# Threshold shift and mobility loss from two on-the-fly readings

**The statement.** An n-channel transistor with an HfO₂ gate dielectric is stressed at positive gate voltage. In on-the-fly sensing its drain current is read under stress, or during a short step to a lower gate voltage that keeps the channel conducting. At a small, fixed drain voltage $V_D$ the current is taken to be

$$I=\beta V_D\frac{V}{1+\theta V},\qquad V=V_G-V_{th}>0, \tag{1}$$

with fixed $\theta\ge 0$. To first order in the changes caused by stress, the small-signal estimate $S=-\Delta I/g_m$ is

$$S=\Delta V_{th}-V(1+\theta V)\,\frac{\Delta\beta}{\beta}, \tag{2}$$

so readings at two overdrives determine $\Delta V_{th}$ and $\Delta\beta$ separately.

**At the sign Δ.** A change is the stressed value minus the fresh value at the same gate voltage. The symbols $V$, $\beta$, $I$ and $g_m=\partial I/\partial V_G$ refer to the fresh device, and a tilde marks a stressed value. Write

$$d=\Delta V_{th},\qquad b=\frac{\Delta\beta}{\beta}.$$

The stressed overdrive is $V-d$, and we require $V-d>0$ and $b>-1$. The factor $\beta$ is the product of a mobility prefactor, the gate capacitance per area and the width-to-length ratio. The last two are held fixed, so $b$ is the relative change of the mobility prefactor. A threshold increase has $d>0$ and a mobility loss has $b<0$; both make a positive contribution to $S$.

**At the factor $V(1+\theta V)$.** Differentiating (1) gives

$$g_m=\frac{\beta V_D}{(1+\theta V)^2},\qquad \frac{\partial I}{\partial V_{th}}=-g_m,\qquad \frac{\partial I}{\partial\beta}=\frac{I}{\beta}.$$

Hence $\Delta I=-g_m d+Ib$ to first order, and

$$S=d-wb,\qquad w=\frac{I}{g_m}=V(1+\theta V), \tag{3}$$

which is (2). The weight $w$ is a voltage: it converts a relative change of current into the gate shift that would produce the same change. Being the ratio $I/g_m$, it follows from fresh readings without a separate fit of $V_{th}$ or $\theta$.

**At “two overdrives”.** Take $V_1<V_2$ and let both readings see the same $d$ and $b$. In the plane of $w$ and $S$, equation (3) is a line with intercept $d$ and slope $-b$. Two points give the estimates

$$\hat d=\frac{w_2S_1-w_1S_2}{w_2-w_1},\qquad \hat b=\frac{S_1-S_2}{w_2-w_1}, \tag{4}$$

and $\Delta\beta$ is estimated by $\beta\hat b$. The denominator factorises as

$$w_2-w_1=(V_2-V_1)\,[1+\theta(V_1+V_2)], \tag{5}$$

which is positive for $\theta\ge0$. Any two distinct overdrives that keep the stressed channel conducting therefore serve.

**At “separately”: the general condition.** Replace (1) by $I=\beta V_DF(V)$, where $F$ is a smooth positive function with $F'>0$ whose shape is unchanged by stress. The same differentiation gives $S=d-wb$ with $w=F/F'$. The first-order separation works if and only if $F/F'$ differs between the two readings.

If $w$ is constant over an interval, integration gives $F\propto e^{V/w}$. Stress then multiplies the current by $(1+b)e^{-d/w}$ at every gate voltage for which both $V$ and $V-d$ lie in that interval, and all such readings return the same combination. An exponential subthreshold characteristic thus allows no separation. The law (1) allows it because of (5).

**At “stress”: the smallest model.** Take one uniform sheet of trapped electrons, of number $n$ per area, inside the HfO₂ layer at distance $x$ from a metal gate. The layer has relative permittivity $\kappa$, and $q$ is the elementary charge. Hold the channel charge and surface potential fixed. The field between sheet and channel is then unchanged, while by Gauss's law the field between gate and sheet rises by $qn/(\kappa\varepsilon_0)$. The gate must supply this extra field over the distance $x$, whatever the overdrive.

For the scattering, assume that the sheet multiplies the inverse mobility by $1+an$ at every overdrive, where $a$ is a constant area. Then $\theta$ stays fixed, and

$$d=\lambda n,\qquad \lambda=\frac{qx}{\kappa\varepsilon_0},\qquad b=-\frac{an}{1+an}. \tag{6}$$

The model is read at two gate voltages, with currents

$$\tilde I_i=\beta V_D\,(1+b)\,\frac{V_i-d}{1+\theta(V_i-d)},\qquad i=1,2. \tag{7}$$

One reading would not suffice when $n$ and $a$ are both unknown: for any trial $d<V_1$, equation (7) can be solved for a $b$ that reproduces $\tilde I_1$.

**At “first order”: the remainder in closed form.** Subtract (7) from (1), using

$$\frac{V}{1+\theta V}-\frac{V-d}{1+\theta(V-d)}=\frac{d}{(1+\theta V)[1+\theta(V-d)]},$$

and divide by the fresh $g_m$. For finite changes,

$$S=\frac{1+\theta V}{1+\theta(V-d)}\,\bigl[d-b(V-d)(1+\theta V)\bigr].$$

Separating the terms linear in $d$ and $b$ leaves the identity

$$S=d-wb+R,\qquad R=bd+\frac{(1+b)\,\theta d^2}{1+\theta(V-d)}. \tag{8}$$

The first term of $R$ arises because the reduced mobility acts on a reduced overdrive. The second comes from the curvature of (1). With (6), both are of order $n^2$, so

$$\lim_{n\to0}\frac{S}{n}=\lambda+aw.$$

The model therefore reproduces the general statement (3) as its term linear in the trapped charge. Two special cases of (8) hold for finite changes. If $d=0$, then $S=-wb$ with no remainder. If $\theta=0$, then $S=(1+b)d-bV$ is a straight line whose slope gives $b$, and its intercept must be divided by $1+b$ to give $d$.

Inserting (8) into (4) gives the errors of the linear estimates:

$$\hat d-d=\frac{w_2R_1-w_1R_2}{w_2-w_1},$$

$$\hat b-b=\frac{(1+b)\,\theta^2d^2}{[1+\theta(V_1-d)]\,[1+\theta(V_2-d)]\,[1+\theta(V_1+V_2)]}. \tag{9}$$

The second is positive when $\theta$ and $d$ are nonzero, so (4) then understates a mobility loss.

**At “determine”: the solution without expansion.** The ratio $r=\tilde I_2/\tilde I_1$ does not contain $b$. With $u=V_1-d$ and the gate step $D=V_2-V_1$, equation (7) gives

$$r=\frac{(u+D)(1+\theta u)}{u\,(1+\theta u+\theta D)}=1+\frac{D}{u\,(1+\theta u+\theta D)}.$$

Thus $r>1$, and with $K=D/(r-1)$,

$$\theta u^2+(1+\theta D)\,u=K.$$

For $u>0$ the left side rises monotonically from zero without bound, so there is a single positive root:

$$u=\frac{2K}{1+\theta D+\sqrt{(1+\theta D)^2+4\theta K}},\qquad d=V_1-u,\qquad 1+b=\frac{\tilde I_1(1+\theta u)}{\beta V_D\,u}. \tag{10}$$

The separation is therefore unique for finite changes too. The constants in (10) come from the fresh readings at the same two gate voltages. The quantity $I/\sqrt{g_m}=\sqrt{\beta V_D}\,(V_G-V_{th})$ is linear in $V_G$, so its two values fix $\beta V_D$ and $V_{th}$. Either weight $w_i$ then fixes $\theta$.

**At the size of the effect.** Assume a model transistor with $V_{th}=$ 0.4 V, $\beta=$ 20 mA/V² and $\theta=$ 0.5 V⁻¹. For its trap sheet assume $\kappa=$ 20, $x=$ 1.5 nm, $n=$ 3.0 × 10¹² cm⁻² and $a=$ 1.0 × 10⁻¹⁴ cm². All results below belong to this model. The drain voltage is 50 mV. Reading 2 is taken at the stress voltage of 1.6 V, and reading 1 at 0.8 V.

| Quantity | Reading 1 | Reading 2 |
|---|---|---|
| Overdrive $V$ (V) | 0.400 | 1.20 |
| Weight $w$ (V) | 0.480 | 1.92 |
| Fresh $g_m$ (mA/V) | 0.6944 | 0.3906 |
| Fresh $I$ (mA) | 0.33333 | 0.75000 |
| Stressed $\tilde I$ (mA) | 0.29570 | 0.71252 |
| $S$ from the currents (mV) | 54.19 | 95.96 |
| First-order value $d-wb$ (mV) | 54.69 | 96.64 |
| Remainder $R$ (mV) | -0.50 | -0.68 |

The two terms of $R$ have opposite signs here and partly cancel. The same currents can be evaluated in three ways.

| Source | $\Delta V_{th}$ (mV) | $\Delta\beta/\beta$ (%) |
|---|---|---|
| Model values, (6) | 40.71 | -2.913 |
| Reading 2 alone, with $b$ set to zero | 95.96 | 0 |
| Two readings, linear, (4) | 40.27 | -2.901 |
| Two readings, closed form, (10) | 40.71 | -2.913 |

The single reading at stress voltage reports 2.36 times the true threshold shift. The linear two-point estimate falls short of the shift by 1.1 % of its value, and of the mobility loss by 0.41 % of its value, in agreement with (9). The closed form returns the model values.

The weight $w$ runs along the horizontal axis of the plot, which shows the first-order signal (3) at fixed $d=$ 40.71 mV and $b=$ -2.913 %. The line meets the true threshold shift only when extrapolated to $w=0$, and at reading 2 the mobility term $-wb$ already exceeds $d$. The two readings lie below the line by just 0.50 mV and 0.68 mV, so the intercept and slope taken through them come close to $d$ and $-b$.

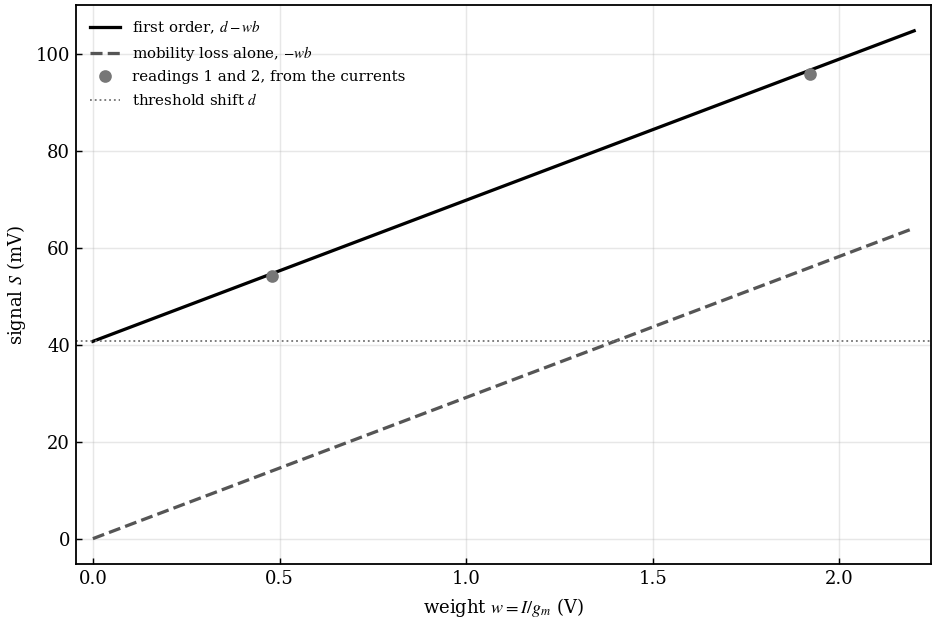

**At the use of $S$ in a lifetime.** Assume that $n$ grows with stress time as $t^m$, with $m=$ 0.2, and define failure by a fixed threshold shift within the first-order range. To first order in $n$, the ratio $S_2/d=1+aw_2/\lambda$ is independent of time and equals 2.41. Since both signals grow as $t^m$, $S_2$ reaches the failure limit sooner than $d$ by the factor

$$\left(1+\frac{aw_2}{\lambda}\right)^{1/m}.$$

Taking $S_2$ for the threshold shift thus shortens the projected lifetime of the model at this stress voltage by a factor of 82.

**At the choice of the two overdrives.** Let the stressed currents carry independent errors of standard deviation $\epsilon I_i$, and treat the fresh values as known. Then $S_i$ has standard deviation $\epsilon w_i$. Adding variances in (4) gives

$$\sigma_{\hat d}=\frac{\sqrt2\,\epsilon\,w_1w_2}{w_2-w_1},\qquad \sigma_{\hat b}=\frac{\epsilon\sqrt{w_1^2+w_2^2}}{w_2-w_1}.$$

Both diverge as the readings approach each other. For an assumed $\epsilon=$ 0.001, the gate voltages above give 0.91 mV for the threshold shift and 0.14 percentage points for $b$. Moving reading 1 up to a gate voltage of 1.5 V raises these to 22 mV and 1.2 percentage points.

**At “the same $d$ and $b$”.** Let reading 2 come first. Suppose that at the lower gate voltage capture stops and the sheet empties with a single time constant $\tau$. After a delay $t_m$ it has lost the fraction $\eta=1-e^{-t_m/\tau}$ of its charge. To first order in $n$, the signal $S_1=d-w_1b$ is reduced to $(1-\eta)S_1$, and the estimates (4) move by

$$\delta\hat d=-\frac{\eta\,w_2S_1}{w_2-w_1},\qquad \delta\hat b=-\frac{\eta\,S_1}{w_2-w_1}.$$

Both shifts are negative. Recovery between the readings hides part of the threshold shift and appears as a mobility loss, even when $a=0$. An assumed $t_m/\tau=$ 0.1 gives shifts of −6.9 mV and −0.36 percentage points.

**At “fixed $\theta$”.** From (1), $\partial I/\partial\theta=-g_mV^2$. If stress also changes $\theta$, the first-order signal becomes

$$S=d-wb+V^2\Delta\theta.$$

Inserting this into (4) and using (5) gives

$$\hat d=d-\frac{V_1V_2\,\Delta\theta}{1+\theta(V_1+V_2)},\qquad \hat b=b-\frac{(V_1+V_2)\,\Delta\theta}{1+\theta(V_1+V_2)}. \tag{11}$$

A change in the scattering premise of the model produces such a term. Let the sheet add to the inverse mobility instead of multiplying it, so that the denominator of the stressed current is $1+\theta(V-d)+an$. Division by $1+an$ restores the form (1), with both $\beta$ and $\theta$ divided by $1+an$. Hence $\Delta\theta=\theta b$. With the parameters above, (11) puts $\hat d$ too high by 3.9 mV, and $\hat b=b/[1+\theta(V_1+V_2)]$ is 56 % of the true value.

Two readings cannot reveal this error, since a line passes through any two points. A third reading can: the three equations for $d$, $b$ and $\Delta\theta$ have the determinant $-(V_2-V_1)(V_3-V_1)(V_3-V_2)$, which is nonzero for distinct overdrives. To first order, the three points $(w_i,S_i)$ therefore lie on one line if and only if $\Delta\theta=0$, and otherwise they determine all three changes.